Dear colleague,

The fluorine bound into SiF₄ during a clean must first have entered the reactor. This sets a floor on both the NF₃ use and the clean time. The question here is how the two floors respond when you change one condition at a time.

THE FLOOR

Let a film of volume V, density ρ and molar mass M need ν fluorine atoms per formula unit. It contains n = ρV/M moles of formula units. I take these premises:

– The whole film is removed as fluorides, and t is the time at which the last of it has reacted.
– NF₃ is the sole source of fluorine, so the gas and the walls hold none at the start.
– NF₃ enters at a steady molar flow Q from t = 0. Q counts NF₃ alone, without any carrier gas.

By time t the supply is 3Qt moles of fluorine atoms. Of these, νn are bound in the products of the film. The rest, U, is in any other form: F₂, unreacted NF₃ or fluoride on the walls. Conservation of atoms gives

3Qt = νn + U, with U ≥ 0.

Hence the NF₃ use N = Qt and the clean time obey

N ≥ N₀ = νρV/(3M),
t ≥ t₀ = νρV/(3MQ).

For silicon leaving as SiF₄, ν = 4. The balanced equation 4 NF₃ + 3 Si → 3 SiF₄ + 2 N₂ has U = 0, so the atom balance permits equality.

THE REFERENCE CLEAN

Consider a thin-film solar cell reactor with 3 m² of coated surface, all parts included, under 1000 nm of amorphous silicon. The film is first taken as free of hydrogen, with an assumed density of 2200 kg/m³. The atomic mass of silicon is 28.085 amu, and the flow is Q = 0.005 mol/s. The film then holds n = 0.235 mol of silicon, and the floors are

N₀ = 0.313 mol of NF₃,
t₀ = 62.7 s.

These values, and those below, belong to the model with its assumed density.

THE QUESTION

Starting each time from the reference clean, which way and how far do N₀ and t₀ move if

(a) the film is 1500 nm thick;
(b) the NF₃ flow is raised to 0.00625 mol/s;
(c) the flow rises linearly from zero to Q during the first 20 s and then stays at Q;
(d) the film is SiHₓ with x = 0.1, at the same thickness and mass density;
(e) more plasma power makes better use of the fluorine?

FIRST BY REASONING

(a) A thicker film on the same area contains more silicon in the same proportion. Both floors rise by the ratio of the thicknesses.

(b) The flow does not alter the amount of silicon, so N₀ stays. The same amount arrives sooner, so t₀ falls as 1/Q. If the flow grows by a factor r > 1, the time falls by the fraction (r − 1)/r, which is less than the fractional rise r − 1 of the flow.

(c) N₀ stays, because the film does not register when its fluorine arrived. The time floor rises, but not by the whole ramp. During a linear ramp the mean flow is Q/2, so half the ramp time is lost.

(d) Here the sign depends on where the hydrogen goes. At fixed mass density, hydrogen displaces some silicon. Per unit mass, silicon takes 4/m(Si) fluorine atoms, where m denotes the atomic mass. Let a fraction y of the hydrogen leave as HF and the rest as H₂. Hydrogen then takes y/m(H) fluorine atoms per unit mass. The floors rise if y/m(H) exceeds 4/m(Si) and fall if it is smaller. They do not move at

y* = 4m(H)/m(Si),

whatever the hydrogen content x.

(e) Neither floor moves, since neither contains a reaction rate or a plasma power. What can move is the actual clean time above the floor, through U.

THEN BY CALCULATION

(a) The thickness enters through V alone, to the first power. The floors become 0.470 mol and 94.0 s, a rise of 50 % in each.

(b) N₀ remains 0.313 mol. The time floor becomes N₀/Q = 50.1 s with the new flow. The flow has risen by 25 %, and the time floor has fallen by 20 %.

(c) Let τ be the ramp time. For t ≥ τ the NF₃ supplied is the area under the flow curve:

Qτ/2 + Q(t − τ) = Q(t − τ/2).

Setting this equal to N₀ gives t = t₀ + τ/2 = 72.7 s. This is later than τ, as the formula requires. The floor has risen by 10 s, while N₀ is unchanged.

(d) One formula unit SiHₓ now needs ν = 4 + xy fluorine atoms and has the mass m(Si) + x m(H), with m(H) = 1.008 amu. Relative to the hydrogen-free film, both floors are multiplied by

f(y) = (1 + xy/4) / (1 + x m(H)/m(Si)).

If all hydrogen leaves as HF, y = 1 and f = 1.0213. The floors rise by 2.13 %, and t₀ becomes 64.0 s. If all of it leaves as H₂, y = 0 and f = 0.99642. The floors fall by 0.358 %, and t₀ becomes 62.4 s.

Setting f = 1 returns y* = 4m(H)/m(Si) = 0.144, in agreement with the argument per unit mass. Since f grows with y, the value at y = 0 is the floor to use when you do not know how the hydrogen divides between HF and H₂.

The three lines cross at a single point, f = 1 at y = y*, and the more hydrogen the film holds, the steeper its line. They show f(y) for x = 0.05, 0.1 and 0.2, with the film thickness and mass density held fixed.

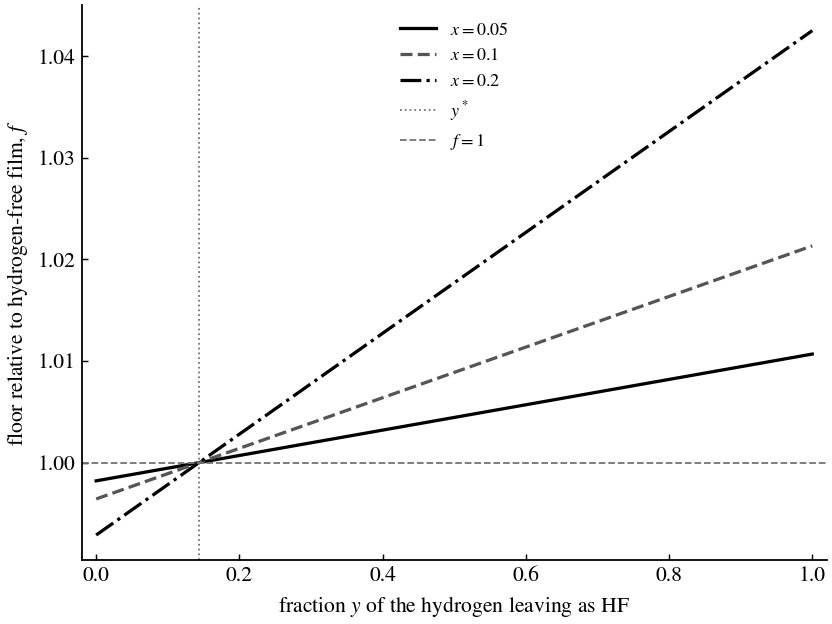

(e) Let u be the fraction of all supplied fluorine that is bound in SiF₄ when the hydrogen-free film has gone. Then 3uQt = 4n, and the actual time and use are

t = t₀/u and N = N₀/u, with 0 < u ≤ 1.

Suppose the added power raises u from an assumed 0.6 to an assumed 0.8. The actual time falls from 104 s to 78.3 s, and the actual NF₃ use from 0.522 mol to 0.392 mol. Each falls by 25 %. The floors remain at 62.7 s and 0.313 mol.

HOW TO SORT A CHANGE

The five cases answer three separate questions. Does the change alter how much fluorine the film must bind? Then both floors move by the same factor, as in (a) and (d). Does it alter how fast NF₃ is delivered? Then the time floor moves and the NF₃ floor stays, as in (b) and (c). Does it alter how much of the delivered fluorine is bound by the film? Then both floors stay, and the actual clean moves towards them or away from them, as in (e).